Suppose you are computing the enthalpy of formation $\Delta_f H$ of a gas molecule, and your inexpensive method gives vibrational wavenumbers 10 % too high. You can afford to recompute only some of them. If each mode may add at most 0.2 kJ/mol of error, which ones need the better method? The answer follows from the energy levels of a harmonic oscillator.

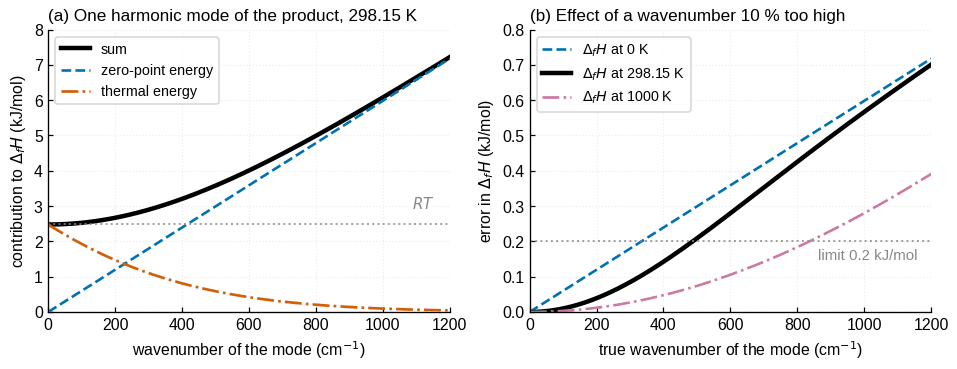

**The floor.** A mode of wavenumber $\tilde\nu$ has levels $(n+\tfrac12)w$, where $w = hc\tilde\nu$ per mole, or 0.01196 kJ/mol for each cm⁻¹. Even at 0 K it holds $\tfrac12 w$. This is the straight blue line in (a).

**The climb.** At temperature $T$, some molecules occupy higher levels. Averaging over the Boltzmann distribution gives the orange curve,

$$E_\text{th} = \frac{w}{e^{w/RT}-1}.$$

Stiff modes have widely spaced levels and gain almost nothing. For soft modes, expanding the exponential gives

$$E_\text{th} \approx RT - \tfrac12 w + \frac{w^2}{12RT}.$$

**The sum.** The term $-\tfrac12 w$ cancels the zero-point energy. Stiffening a soft mode raises its floor but reduces its climb by nearly the same amount, so the black curve leaves the axis flat, at $RT$. Only when $w$ is well above $RT$ does it join the blue line.

**The error.** A wavenumber 10 % too high moves you to the right along the black curve in (a), and the error is the height gained. From 800 to 880 cm⁻¹ the curve climbs from about 5.0 to 5.4 kJ/mol, which is the 0.4 kJ/mol that the black curve in (b) shows at 800 cm⁻¹. Where (a) is flat, the error nearly vanishes. A higher temperature extends the flat region, which is why the pink curve stays low for longer.

**Choosing the cutoff.** At 0 K there is no climb to compensate, so the error is $0.05w$ and reaches the limit at $0.2/(0.05\times0.01196)\approx 334$ cm⁻¹. For 298.15 K, follow the black curve in (b) to the dotted line and read the wavenumber below it. The axis gives true wavenumbers, while your program prints inflated ones, so multiply your reading by 1.1 before comparing it with the output. Recompute the modes above that value.

The choice depends on the temperature you report. A mode truly at 400 cm⁻¹ needs recomputing for a 0 K value, but passes at 298.15 K. One at 700 cm⁻¹ passes only at 1000 K.

Two adjustments matter in practice:

- Errors from several modes of the molecule add. If two similar modes must share the 0.2 kJ/mol, draw your line at 0.1.
- Check soft torsions separately. If one is really a free internal rotation, its energy is $\tfrac12RT$, not $RT$. At 298.15 K that is a 1.2 kJ/mol mistake, six times the limit, and a better harmonic wavenumber won't remove it.